# Parabolic growth of a void by vacancy diffusion: margin comments

**The result.** A spherical void of initial radius $R_0$ sits in a crystal whose vacancy concentration far from the void is $C$. The equilibrium concentration is $C_{eq}$, the vacancy diffusivity is $D_V$, and $W$ is the atomic volume. With a quasi-steady field, a constant excess $\Delta=C-C_{eq}>0$ and capillarity neglected,

$$R^2=R_0^2+2D_VW\,(C-C_{eq})\,t .$$

**The setting.** "Near-critical" silicon means here a crystal left with a small vacancy excess, $\Delta=$ 10¹³ cm$^{-3}$. The other parameters are those of a model crystal and are assumed: $D_V=$ 2 × 10⁻⁵ cm$^2$/s, $W=$ 0.02 nm$^3$, $C_{eq}=$ 10¹² cm$^{-3}$ and $R_0=$ 10 nm. The temperature is held constant for 1000 s, so that $D_V$ and $C_{eq}$ are constants.

**Conventions.** Concentrations count vacancies per volume of crystal. The distance $r$ runs from the void centre, and an inflow $J$ into the void, in vacancies per time, is positive.

## Comment 1. "In a quasi-steady vacancy field": two functions are enough

Quasi-steady means that at each instant the concentration $c(r)$ solves the steady diffusion equation for the radius the void has at that instant. With spherical symmetry this reads

$$\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0 .$$

The bracket is therefore a constant, and one more integration gives

$$c(r)=a+\frac{b}{r}.$$

The whole field lives in the space of two basis functions, $1$ and $1/r$. This is the smallest model of the growth. The constant alone has no gradient and feeds no void. The function $1/r$ alone vanishes far away and cannot meet a nonzero $C$.

To see both boundary values at work, place the outer one first at a finite distance $L>R$. The conditions $c(R)=C_{eq}$ and $c(L)=C$ form a two-by-two system:

$$\begin{pmatrix}1&1/R\\1&1/L\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}=\begin{pmatrix}C_{eq}\\C\end{pmatrix}.$$

Its solution is

$$a=\frac{CL-C_{eq}R}{L-R},\qquad b=-\frac{\Delta\,RL}{L-R}.$$

The condition $c(R)=C_{eq}$ contains two premises. The surface takes up vacancies fast enough to stay in equilibrium, and its curvature does not shift that equilibrium. The second premise is examined in Comment 6.

## Comment 2. The inflow grows as the radius, not as the area

The inflow is the surface area times $D_V\,dc/dr$ at $r=R$. Since $dc/dr=-b/r^2$,

$$J=4\pi R^2D_V\,\frac{-b}{R^2}=4\pi D_V\Delta\,\frac{RL}{L-R}\;\longrightarrow\;4\pi RD_V\Delta\qquad(L\to\infty).$$

The area contributes $R^2$. For $L\to\infty$ the gradient at the surface is $\Delta/R$, which takes one power of $R$ away. A larger void has more surface, but its vacancies arrive down a gentler slope. This loss of one power is the origin of the parabola.

## Comment 3. "With $W$ the atomic volume": the bookkeeping at a moving surface

A void of volume $V$ is a region in which $V/W$ lattice sites are empty. This count assumes that each absorbed vacancy adds the volume of one site and that the surrounding lattice does not relax.

When the surface advances, it also sweeps up the vacancies that were already in the crystal there, at concentration $C_{eq}$. Those sites need no delivery by diffusion. The balance is therefore

$$\left(\frac1W-C_{eq}\right)4\pi R^2\frac{dR}{dt}=J .$$

The swept part changes the rate by the factor $1/(1-WC_{eq})$. In the model crystal $WC_{eq}=$ 2.0 × 10⁻¹¹, and the quoted result sets the factor to 1. With $J=4\pi RD_V\Delta$ this leaves

$$R\,\frac{dR}{dt}=D_VW\Delta .$$

The left side is half the time derivative of $R^2$. For constant $\Delta$ the integral is the stated result, and the factor 2 in it comes from this half.

## Comment 4. The two-function model in numbers

The slope of $R^2$ against time is $2D_VW\Delta=$ 0.800 nm$^2$/s. The number of vacancies absorbed up to time $t$ is $4\pi(R^3-R_0^3)/(3W)$.

| Time (s) | Radius (nm) | Growth rate (nm/s) | Vacancies absorbed |
|---|---|---|---|
| 250 | 17.3 | 0.0231 | 8.79 × 10⁵ |
| 500 | 22.4 | 0.0179 | 2.13 × 10⁶ |
| 1000 | 30 | 0.0133 | 5.45 × 10⁶ |

The growth rate falls as $1/R$ while the inflow rises as $R$. Both follow from the same equation, because the volume added per unit of radius grows as $R^2$.

**Comparison at finite $L$.** If $C$ is held at a finite distance $L$, the inflow of Comment 2 gives

$$R\left(1-\frac RL\right)\frac{dR}{dt}=D_VW\Delta ,$$

and hence

$$\frac{R^2-R_0^2}{2}-\frac{R^3-R_0^3}{3L}=D_VW\Delta\,t .$$

The general statement is the limit $L\to\infty$. At finite $L$ a given radius is reached earlier, since the same concentration difference acts over a shorter distance. The time is shortened by the fraction

$$\frac{2}{3L}\,\frac{R^3-R_0^3}{R^2-R_0^2}.$$

To fix $L$, assume a void density $n=$ 10⁵ cm$^{-3}$ and give each void a sphere of volume $1/n$. Then $L=(3/4\pi n)^{1/3}=$ 134 µm. At the last radius of the table the time is shortened by the fraction 1.6 × 10⁻⁴.

## Comment 5. How much does "quasi-steady" hide?

The full problem has a time-dependent field and a moving surface. For one void in an infinite crystal, with $R=0$ and $c=C$ everywhere at $t=0$, it can be solved in closed form. This tests the quasi-steady step without assuming it.

Let $\eta=r/(2\sqrt{D_Vt})$ and try a surface at a fixed value $\eta=\lambda$, so that $R=2\lambda\sqrt{D_Vt}$. The field

$$c=C-\Delta\,\frac{F(\eta)}{F(\lambda)},\qquad F(\eta)=\frac{e^{-\eta^2}}{\eta}-\sqrt\pi\,\mathrm{erfc}\,\eta ,$$

solves the time-dependent diffusion equation, equals $C_{eq}$ at the surface and tends to $C$ far away. Its slope follows from $F'(\eta)=-e^{-\eta^2}/\eta^2$. Since $F$ falls to zero at infinity, it is positive.

The balance of Comment 3, with the swept vacancies kept, becomes

$$\left(\frac1W-C_{eq}\right)\lambda\sqrt{\frac{D_V}{t}}=\frac{\Delta}{2F(\lambda)}\,\frac{e^{-\lambda^2}}{\lambda^2}\sqrt{\frac{D_V}{t}} .$$

The time cancels, which confirms the trial form. What remains is an equation for the number $\lambda$:

$$2\lambda^2\left[1-\sqrt\pi\,\lambda\,e^{\lambda^2}\mathrm{erfc}\,\lambda\right]=s,\qquad s=\frac{W\Delta}{1-WC_{eq}} .$$

So the full solution is also a parabola, $R^2=4\lambda^2D_Vt$. The quasi-steady result replaces the square bracket by 1 and $s$ by $W\Delta$, which gives $4\lambda^2=2W\Delta$.

The bracket equals $\lambda e^{\lambda^2}F(\lambda)$, so it is positive, and its second term makes it smaller than 1. The full solution therefore grows faster. The reason is visible in the field: at equal radius, the slope at the surface exceeds the steady slope $\Delta/R$ by the factor $1/[\ldots]$.

For small $s$ the ratio of the full $R^2$ to $2sD_Vt$ is $1+\sqrt{\pi s/2}$ to first order in $\sqrt s$. In the model crystal $s=$ 2.0 × 10⁻¹⁰, and the numerical root of the equation for $\lambda$ gives an excess of 1.77 × 10⁻⁵ over 1. The small parameter behind the quasi-steady field is thus $\sqrt{W\Delta}$. 

## Comment 6. "Capillarity neglected": the surface value, and the smallest void

Adding one vacancy enlarges the void by $W$. For a sphere, area changes with volume as $dA/dV=2/R$, so this costs the surface energy $2\gamma W/R$, with $\gamma$ an isotropic energy per area. For dilute vacancies, equilibrium with the surface then requires

$$c(R)=C_{eq}\,e^{\ell/R},\qquad \ell=\frac{2\gamma W}{k_BT} .$$

The two-function solution stays the same except for this boundary value. The growth law becomes

$$R\frac{dR}{dt}=D_VW\Delta\,[1-g(R)],\qquad g(R)=\frac{C_{eq}}{\Delta}\left(e^{\ell/R}-1\right).$$

Growth requires $g<1$, that is,

$$R>R^*=\frac{\ell}{\ln(C/C_{eq})} .$$

A void below $R^*$ shrinks. The start from $R=0$ in Comment 5 therefore belongs to the problem without capillarity.

For a void that starts above $R^*$, $g$ falls as $R$ grows. Let $t_p$ be the time at which the parabola reaches a chosen radius. The time $t_c$ with capillarity then obeys

$$t_p<t_c<\frac{t_p}{1-g(R_0)} .$$

With an assumed $\gamma=$ 1 J/m$^2$ and an assumed temperature of 1400 K, $\ell=$ 2.07 nm and $R^*=$ 0.863 nm. The initial void lies above $R^*$, with $g(R_0)=$ 0.0230. It reaches the last radius of the table after 1011.1 s instead of 1000 s.

## Comment 7. "Constant excess": the voids draw on a finite stock

Let the crystal have no other sources or sinks. The voids, at density $n$, then lower the excess by what they absorb. Treat the excess outside the near field as uniform:

$$\Delta(R)=\Delta_0\,[1-f(R)],\qquad f(R)=\frac{4\pi n}{3W\Delta_0}\,(R^3-R_0^3),$$

where $\Delta_0$ is the initial excess, previously called $\Delta$. The deficit of the near field itself is left out of this count. By the field of Comment 1 with $L\to\infty$, the deficit within a distance $L$ is at most $2\pi\Delta RL^2$. That is the fraction $3R/(2L)$ of the excess in the cell, or 3.4 × 10⁻⁴ at the last radius of the table.

Here $f$ grows with $R$, so the argument of Comment 6 applies with the final value in place of the initial one. The time $t_d$ to reach $R$ with depletion obeys

$$t_p<t_d<\frac{t_p}{1-f(R)} .$$

At the last radius of the table $f=$ 0.0545, and the void reaches that radius after 1024.1 s.

Depletion also sets a ceiling. Growth stops when $f=1$, at

$$R_{max}^3=R_0^3+\frac{3W\Delta_0}{4\pi n} .$$

For the model crystal $R_{max}=$ 78.2 nm. The parabola passes this radius after 7520 s, and beyond that time it would put more vacancies into the voids than the crystal contained in excess.

How long does the void follow the parabola if the hold is prolonged? The plot shows the radius against time for constant excess and with depletion, capillarity neglected, for $R_0=$ 10 nm, $\Delta_0=$ 10¹³ cm$^{-3}$, $n=$ 10⁵ cm$^{-3}$, $D_V=$ 2 × 10⁻⁵ cm$^2$/s and $W=$ 0.02 nm$^3$. The two curves nearly coincide at first; later the one with depletion bends away and approaches $R_{max}$, while the parabola crosses this ceiling.

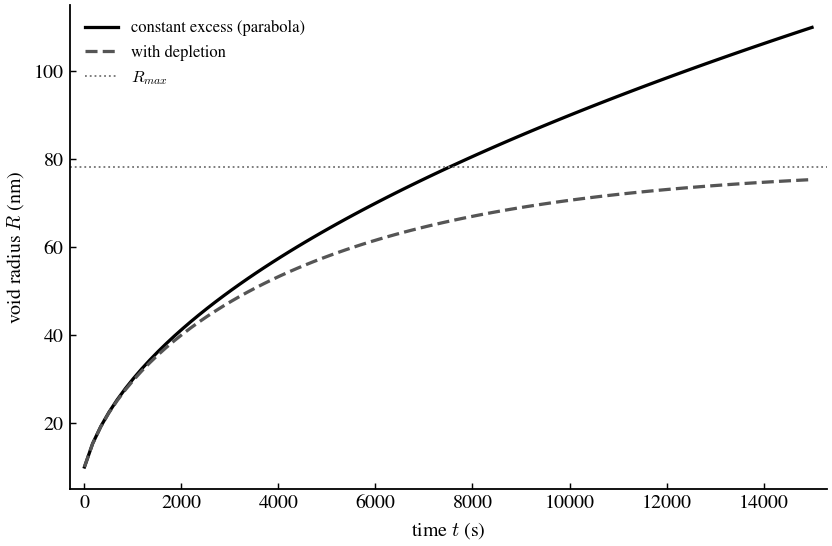

## Comment 8. Which $C$ counts if the crystal is not uniform?

Suppose that the undisturbed concentration varies linearly across the neighbourhood of the void, with gradient $G$. Let $\theta$ be the angle from the direction of increasing concentration, and let $C$ be the undisturbed value at the void centre. The steady field that equals $C_{eq}$ on the sphere is

$$c=C-\frac{\Delta R}{r}+G\left(r-\frac{R^3}{r^2}\right)\cos\theta .$$

With the swept vacancies neglected as in the result, the surface advances along its normal at the speed

$$v_n=D_VW\left(\frac{\Delta}{R}+3G\cos\theta\right).$$

The second term averages to zero over the sphere, so the inflow remains $4\pi RD_V\Delta$. A normal speed proportional to $\cos\theta$ is that of a sphere displaced without change of shape. The void therefore stays spherical, grows at the rate of Comment 3, and drifts towards higher concentration at the speed $3D_VWG$.

The $C$ in the result is thus the undisturbed value at the centre of the void. For an assumed gradient equal to $\Delta$ per 1 cm, the drift during the hold is 1.2 × 10⁻⁴ nm. It raises the excess at the void centre by the fraction 1.2 × 10⁻¹¹, so the parabola keeps its slope to that accuracy.